# Ground-grid drop when uniformly stored charge leaves through one pin

A large image-sensor die carries a low-density ground mesh and holds positive charge spread evenly over its area. One pin touches a grounded conductor, and the charge leaves through that pin. The task is to find the voltage between the rim of the mesh and the pin contact at the instant when the pin current is $I$.

## Model and conventions

- The mesh is a disc of radius $b$, treated as a continuous, isotropic sheet of sheet resistance $R_s$. Voltages along it are purely resistive.
- The pin connects through a central, equipotential contact of radius $a<b$.
- Every unit of area in the ring $a<r<b$ releases the same current $q$ into the sheet. The contact area itself releases none, so $I=\pi(b^2-a^2)\,q$.
- No current crosses the outer edge $r=b$.
- $J(r)$ is the total current flowing inward through the circle of radius $r$. The potential $\varphi(r)$ is measured from the contact, so $\varphi(a)=0$, and the drop is $V=\varphi(b)$.

The current per unit width at radius $r$ is $J(r)/(2\pi r)$. Ohm's law for the sheet then reads

$$\frac{d\varphi}{dr}=\frac{R_s\,J(r)}{2\pi r}.$$

The model die has $b=$ 12 mm, $a=$ 0.3 mm and an assumed sheet resistance $R_s=$ 1 Ω per square. The pin current is $I=$ 6 A, and the drop budget for the grid is 3.3 V.

## Wrong attempt

**This attempt is wrong, and so is its answer.**

1. The pin carries the current $I$, so the current through every circle around the contact is $J(r)=I$.
2. Ohm's law becomes $d\varphi/dr=R_sI/(2\pi r)$.
3. Integration from $a$ to $b$ gives

$$V_{\text{wrong}}=\frac{R_sI}{2\pi}\ln\frac{b}{a}.$$

For the model die this yields 3.52 V. The attempt concludes that the grid exceeds its budget and needs more metal.

## The symptom

Evaluate the current per unit width at the outer edge. The attempt gives

$$\frac{J(b)}{2\pi b}=\frac{I}{2\pi b},$$

which is 0.0796 A/mm for the model die. The edge condition requires zero, because no current crosses $r=b$.

A charge balance shows the same fault inside the sheet. The ring between radii $r_1<r_2$ releases the current $J(r_1)-J(r_2)$. With $J(r)=I$ everywhere, this difference vanishes for every ring. The attempt therefore describes a die whose interior releases no charge at all, with the whole current fed in at the rim.

## The faulty line

The fault is in step 1. The value $J=I$ holds at the contact, $r=a$, where all the released current has been collected. At a larger radius, the current released closer to the contact has not yet joined the flow. Steps 2 and 3 are correct for a ring fed at its rim, which is a different problem.

## Mended derivation

**Step 1: collect the current.** The current crossing the circle of radius $r$ is the current released outside it:

$$J(r)=\int_r^b q\,2\pi s\,ds=\pi q\,(b^2-r^2)=I\,\frac{b^2-r^2}{b^2-a^2}.$$

This gives $J(b)=0$ and $J(a)=I$, so both boundary conditions are met. At half the outer radius of the model die, the current is 4.50 A, compared with the 6 A of the wrong attempt.

**Step 2: apply Ohm's law.**

$$\frac{d\varphi}{dr}=\frac{R_sI}{2\pi(b^2-a^2)}\left(\frac{b^2}{r}-r\right).$$

**Step 3: integrate from the contact.** With $\varphi(a)=0$,

$$\varphi(r)=\frac{R_sI}{2\pi(b^2-a^2)}\left[b^2\ln\frac{r}{a}-\frac{r^2-a^2}{2}\right].$$

**Step 4: evaluate at the rim.** Setting $r=b$ gives the drop:

$$\boxed{V=\frac{R_sI}{2\pi}\left[\frac{b^2}{b^2-a^2}\ln\frac{b}{a}-\frac12\right]}$$

For the model die, $V=$ 3.05 V. The grid meets its budget.

Whereas the potential of the wrong attempt is still rising at the rim and crosses the budget before reaching it, the correct $\varphi(r)$ levels off and stays below the budget. Both are plotted from the contact to the rim of the model die, with $R_s=$ 1 Ω per square and $I=$ 6 A. The curves nearly coincide close to the contact and separate farther out, where the wrong attempt overstates the current most.

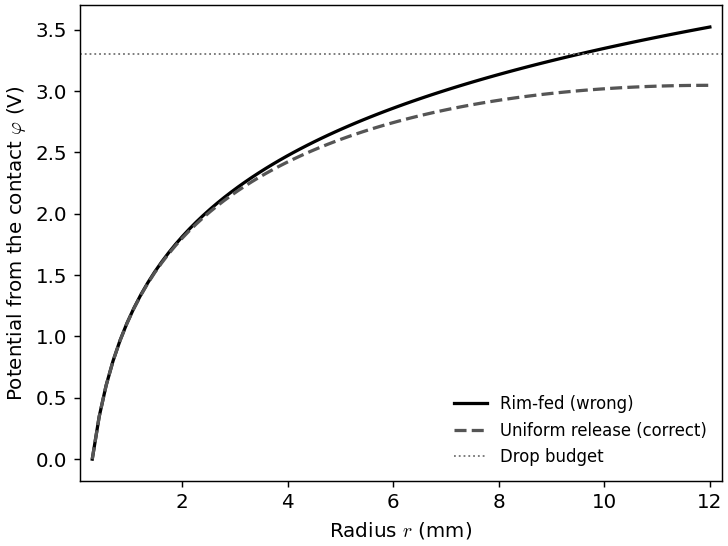

## Check by a second route

The sheet is linear, so the contributions of narrow source rings can be added. A ring at radius $s$ with width $ds$ releases

$$dI=\frac{2s\,ds}{b^2-a^2}\,I.$$

This current flows inward from $s$ to $a$. It produces no voltage between $s$ and $b$, since none of it flows there. Its contribution to the rim potential is therefore $(R_s\,dI/2\pi)\ln(s/a)$, and the sum is

$$V=\frac{R_sI}{2\pi}\,\frac{2}{b^2-a^2}\int_a^b s\ln\frac{s}{a}\,ds.$$

An antiderivative of the integrand is $\tfrac12 s^2\ln(s/a)-\tfrac14 s^2$. Inserting the limits reproduces the boxed result.

This form also explains the slip. The drop contains the area average of $\ln(s/a)$ over the releasing ring. The wrong attempt replaces that average by the largest value of the logarithm, $\ln(b/a)$, as if all the charge started at the rim.

## Size of the error

Subtracting the correct drop from the wrong one gives

$$V_{\text{wrong}}-V=\frac{R_sI}{2\pi}\left[\frac12-\frac{a^2}{b^2-a^2}\ln\frac{b}{a}\right].$$

To find the sign, set $u=b^2/a^2>1$. The second term in the bracket is then $\ln u/[2(u-1)]$. Since $\ln u<u-1$ for $u>1$, this term is smaller than $\tfrac12$. The slip therefore overestimates the drop for every $b>a$.

As $b/a$ grows without bound at fixed $R_s$ and $I$, the second term tends to zero and the error tends to $R_sI/(4\pi)$. The correct drop keeps growing logarithmically, so the relative error tends to zero.

For the model die:

| Quantity | Rim-fed formula (wrong) | Uniform release (correct) |
|---|---:|---:|
| Rim-to-contact drop | 3.52 V | 3.05 V |
| Largest $R_s$ that meets the budget | 0.937 Ω per square | 1.08 Ω per square |

The error is 0.475 V, or 15.6 % of the correct drop. The second row follows because both drops are proportional to $R_s$: each limit is the model sheet resistance multiplied by the budget and divided by the corresponding drop.

The assumed sheet resistance lies between the two limits. The slip thus reverses the design verdict: it rejects a grid that meets the budget under the stated premises.